\section*{Dimer method: how curvature and rotation angle respond}

A dimer placed at the saddle of a Cu atom hopping along an island edge on Cu(111) returns two numbers: the angle through which it must turn to reach the softest direction, and the curvature along that direction. This page predicts how both respond to six changes and then checks the predictions against the forces of a model.

\subsection*{Curvature from two forces}

Let $V$ be a smooth potential, $\mathbf F=-\nabla V$ the force and $H$ the Hessian at the midpoint $\mathbf R$. With $\mathbf N$ a unit vector, image 1 sits at $\mathbf R+d\mathbf N$ and image 2 at $\mathbf R-d\mathbf N$. Even powers of $d$ cancel in the difference of the Taylor series of the two forces, so
\begin{equation}\label{eq:D}
\mathbf D=\frac{\mathbf F_2-\mathbf F_1}{2d}=H\mathbf N+\frac{d^2}{6}(\mathbf N\cdot\nabla)^3\nabla V+O(d^4).
\end{equation}
The dimer curvature is
\begin{equation}\label{eq:C}
C=\mathbf D\cdot\mathbf N=\mathbf N^{T}H\mathbf N+O(d^2).
\end{equation}
If $\mathbf N$ has components $c_i$ along orthonormal eigenvectors of $H$ with eigenvalues $\lambda_i$, then $\mathbf N^TH\mathbf N=\sum_i c_i^2\lambda_i$ with $\sum_i c_i^2=1$. For $d\to0$ the minimum of $C$ over $\mathbf N$ is therefore the lowest eigenvalue.

\subsection*{Angle from one trial rotation}

Take a unit vector $\mathbf\Theta\perp\mathbf N$ and turn the dimer to $\mathbf N\cos\phi+\mathbf\Theta\sin\phi$. For $d\to0$ the double-angle formulas give
\begin{equation}\label{eq:fourier}
C(\phi)=\frac{a_0}{2}+a_1\cos2\phi+b_1\sin2\phi,
\end{equation}
with $a_0=H_{NN}+H_{\Theta\Theta}$, $a_1=(H_{NN}-H_{\Theta\Theta})/2$ and $b_1=H_{N\Theta}$. The forces at $\phi=0$ supply $C(0)$ and $b_1$, and one trial angle $\phi_1$ with $\sin\phi_1\neq0$ supplies $a_1$:
\begin{equation}\label{eq:trial}
b_1=\mathbf D\cdot\mathbf\Theta,\qquad
a_1=\frac{C(0)-C(\phi_1)+b_1\sin2\phi_1}{1-\cos2\phi_1}.
\end{equation}
Put $\rho=\sqrt{a_1^2+b_1^2}$ and suppose $\rho>0$. The minimum, $C_{\min}=a_0/2-\rho$, lies where $(\cos2\phi,\sin2\phi)=-(a_1,b_1)/\rho$. With the principal value of the arctangent, and modulo $\pi$,
\begin{equation}\label{eq:phi}
\phi_{\min}=\begin{cases}
\frac12\arctan(b_1/a_1), & a_1<0,\\[2pt]
\frac12\arctan(b_1/a_1)-\frac{\pi}{2}, & a_1>0.
\end{cases}
\end{equation}
In two dimensions the rotation plane is the whole space, so $C_{\min}$ is the lowest eigenvalue.

\subsection*{The model edge}

We let one atom move in the surface plane, with $x$ along the edge and $y$ pointing away from the island, in the potential
\begin{equation}\label{eq:V}
V=\frac{E_b}{2}(1+\cos qx)+\frac{k}{2}\Big[y-\frac{w}{2}(1+\cos qx)\Big]^2,\qquad q=\frac{2\pi}{\ell}.
\end{equation}
The valley, where the square bracket vanishes, joins the minima $(\pm\ell/2,0)$ and bows outward to the saddle $(0,w)$. We assume a barrier $E_b=0.3$~eV, a hop length $\ell=2.5$~\AA{}, a stiffness $k=3$~eV/\AA$^2$ and a bow $w=0.3$~\AA{}. All results below belong to this model and are not measured properties of copper.

With $Y=y-w$, the expansion about the saddle through fourth order is
\begin{equation}\label{eq:exp}
V\approx E_b-\frac{\kappa}{2}x^2+\frac{k}{2}Y^2+\frac{\gamma}{2}x^2Y+\frac{g}{24}x^4,
\end{equation}
where
\begin{equation}
\kappa=\frac{E_bq^2}{2},\qquad \gamma=\frac{kwq^2}{2},\qquad g=\kappa q^2+\frac{3\gamma^2}{k}.
\end{equation}
These come to $\kappa=0.947$~eV/\AA$^2$, $\gamma=2.84$~eV/\AA$^3$ and $g=14.1$~eV/\AA$^4$.

Angles increase from $+x$ towards $+y$. The reference dimer sits on the saddle with $d=0.01$~\AA{}, starts at $\theta_0=30^\circ$ to the $x$ axis and uses $\phi_1=-45^\circ$. There $H=\mathrm{diag}(-\kappa,k)$, so for $d\to0$
\begin{equation}\label{eq:ref}
a_1=-\rho\cos2\theta_0,\qquad b_1=\rho\sin2\theta_0,\qquad \rho=\frac{k+\kappa}{2},
\end{equation}
which gives $\phi_{\min}=-\theta_0$ and $C_{\min}=-\kappa$.

\subsection*{Question: what does each change do?}

Change one thing at a time, and find the shifts $\Delta\phi$ and $\Delta C$ from $-\theta_0$ and $-\kappa$. The predictions for changes 1 to 5 take $d\to0$.

\paragraph{1. Raise the barrier to 0.36 eV.}
A higher barrier over the same hop length has a sharper top, so the curvature becomes more negative. The eigenvectors stay on the axes, so $\Delta\phi=0$. Since $\kappa\propto E_b$, we get $\Delta C=-\kappa\,\Delta E_b/E_b=-0.189$~eV/\AA$^2$.

\paragraph{2. Double the stiffness $k$.}
The lowest eigenvalue $-\kappa$ does not contain $k$, so $\Delta C=0$. By Eq.~\eqref{eq:ref}, $a_1$ and $b_1$ both grow by the factor $(2k+\kappa)/(k+\kappa)=1.76$. The initial slope $C'(0)=2b_1$ is steeper, but the ratio $b_1/a_1$ is unchanged and $\Delta\phi=0$.

\paragraph{3. Start at $\theta_0=60^\circ$.}
The Hessian is the same, so $\Delta C=0$, and the dimer has further to turn: $\Delta\phi=-30^\circ$. Now $a_1>0$, and the second line of Eq.~\eqref{eq:phi} applies. The first line would turn the dimer by $+30^\circ$ onto the $y$ axis, where the curvature has its maximum, $3.00$~eV/\AA$^2$.

\paragraph{4. Move the midpoint outward by $u=0.1$ \AA.}
The valley falls back towards the island on both sides of the saddle. From a point outside it, a step along $x$ increases the distance to the valley and costs extra energy, so the curvature rises. On the line $x=0$, Eq.~\eqref{eq:V} gives $H=\mathrm{diag}(-\kappa+\gamma u,k)$. While $\gamma u<k+\kappa$ the softest direction is still $x$, so $\Delta\phi=0$ and $\Delta C=\gamma u=+0.284$~eV/\AA$^2$. Beyond $u=\kappa/\gamma=E_b/(kw)=0.333$~\AA{} the Hessian has no negative eigenvalue.

\paragraph{5. Move the midpoint along the edge to $x_0=0.1$ \AA, keeping $y=w$.}
Past the saddle the valley heads back towards the island, so the soft direction should tilt to negative angles. The barrier profile is also less sharply curved there, so $C$ should rise. Through second order in $x_0$, Eq.~\eqref{eq:exp} gives $H_{xx}=-\kappa+gx_0^2/2$, $H_{xy}=\gamma x_0$ and $H_{yy}=k$. Taking $\mathbf N$ along $x$ and expanding Eq.~\eqref{eq:phi} and $C_{\min}$ to leading order,
\begin{equation}
\Delta\phi=-\frac{\gamma x_0}{k+\kappa},\qquad
\Delta C=\Big(\frac g2-\frac{\gamma^2}{k+\kappa}\Big)x_0^2 .
\end{equation}
The bracket is positive because $g/2>3\gamma^2/(2k)$. The angle responds in first order and the curvature in second: $\Delta\phi=-4.13^\circ$ and $\Delta C=+0.0499$~eV/\AA$^2$.

The midpoint position $x_0$ is varied in the figure, which compares the prediction $-\kappa+\Delta C$ with the lowest eigenvalue of the Hessian of Eq.~\eqref{eq:V}, for $y=w$, $d\to0$ and the reference values of $E_b$, $\ell$, $k$ and $w$. Both curves leave the saddle value $-\kappa$ with zero slope and still nearly coincide at $x_0=0.1$~\AA{}. Further along the edge the leading-order prediction increasingly overestimates the rise.

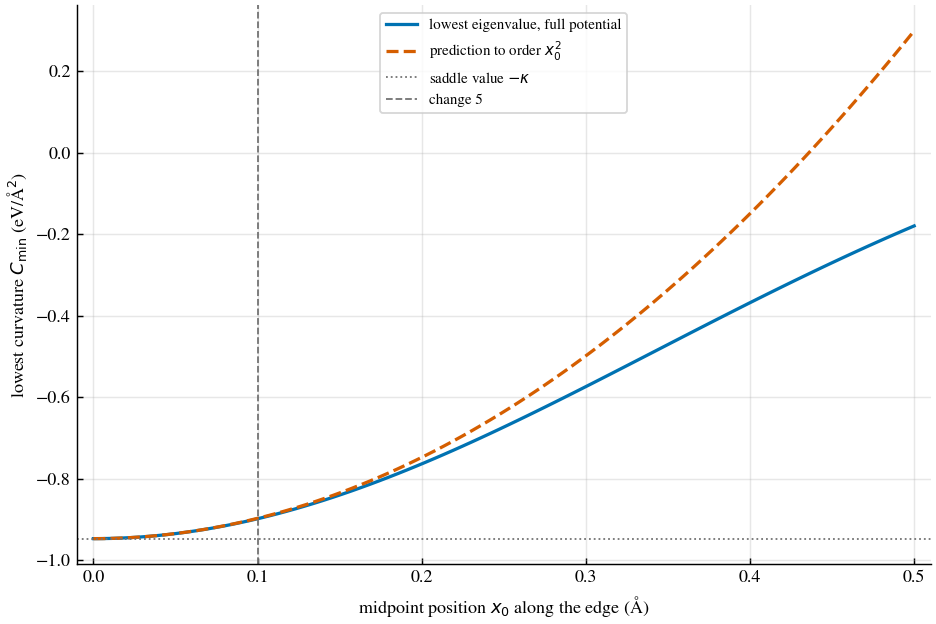

\paragraph{6. Lengthen the dimer to $d=0.1$ \AA.}
The force difference averages the curvature over the segment between the images. That segment includes the flatter flanks of the barrier, and its ends lie outside the bowed valley. Both raise $C$: the flanks give the term $\kappa q^2$ of $g$, and the valley wall gives the term $3\gamma^2/k$. The cubic term of Eq.~\eqref{eq:exp} cancels in Eq.~\eqref{eq:D}. For a dimer at angle $\theta$ to the $x$ axis, the quartic term adds $\epsilon\cos^3\theta$ to $D_x$, where $\epsilon=gd^2/6$. For our trial angle, Eq.~\eqref{eq:trial} then shifts by
\begin{equation}
\delta b_1=-\epsilon\cos^3\theta_0\sin\theta_0,\qquad
\delta a_1=\epsilon\big[\cos^4\theta_0-\cos^4(\theta_0+\phi_1)\big]-\delta b_1 .
\end{equation}
To first order in $\epsilon$, at our starting angle,
\begin{equation}
\Delta\phi=\frac{a_1\,\delta b_1-b_1\,\delta a_1}{2\rho^2}=\frac{(3+\sqrt3)\,\epsilon}{32\,(k+\kappa)} .
\end{equation}
Because $C$ is stationary at its minimum, this misalignment changes the curvature at order $d^4$. The curvature evaluated at the final orientation thus has $\Delta C=\epsilon$ to order $d^2$. The predictions are $\Delta\phi=+0.050^\circ$ and $\Delta C=+0.0234$~eV/\AA$^2$. For the reference dimer $\epsilon$ is $\epsilon_{\mathrm{ref}}=0.234$~meV/\AA$^2$.

\subsection*{Check by calculation}

For each case we take the forces of the full potential, Eq.~\eqref{eq:V}, at finite $d$. We make one trial rotation, obtain $\phi_{\min}$ from Eqs.~\eqref{eq:trial} and \eqref{eq:phi}, and evaluate $C=\mathbf D\cdot\mathbf N$ at the new orientation.

\begin{center}
\begin{tabular}{lrrrr}
\hline
 & \multicolumn{2}{c}{$\phi_{\min}$ (degrees)} & \multicolumn{2}{c}{$C$ (eV/\AA$^2$)}\\
Case & predicted & calculated & predicted & calculated\\
\hline
Reference & $-30.000$ & $-29.999$ & $-0.9475$ & $-0.9472$\\
1. Higher barrier & $-30.000$ & $-29.999$ & $-1.1370$ & $-1.1367$\\
2. Doubled stiffness & $-30.000$ & $-30.000$ & $-0.9475$ & $-0.9471$\\
3. Larger starting angle & $-60.000$ & $-59.998$ & $-0.9475$ & $-0.9472$\\
4. Midpoint outward & $-30.000$ & $-30.000$ & $-0.6632$ & $-0.6630$\\
5. Midpoint along edge & $-34.126$ & $-34.125$ & $-0.8976$ & $-0.8984$\\
6. Longer dimer & $-29.950$ & $-29.950$ & $-0.9240$ & $-0.9243$\\
\hline
\end{tabular}
\end{center}

For the reference and changes 1 to 4, the calculated curvature differs from the $d\to0$ prediction by less than $2\epsilon_{\mathrm{ref}}$. For changes 5 and 6, the leading-order shifts of both angle and curvature have the calculated sign and match the calculated size within 5\%.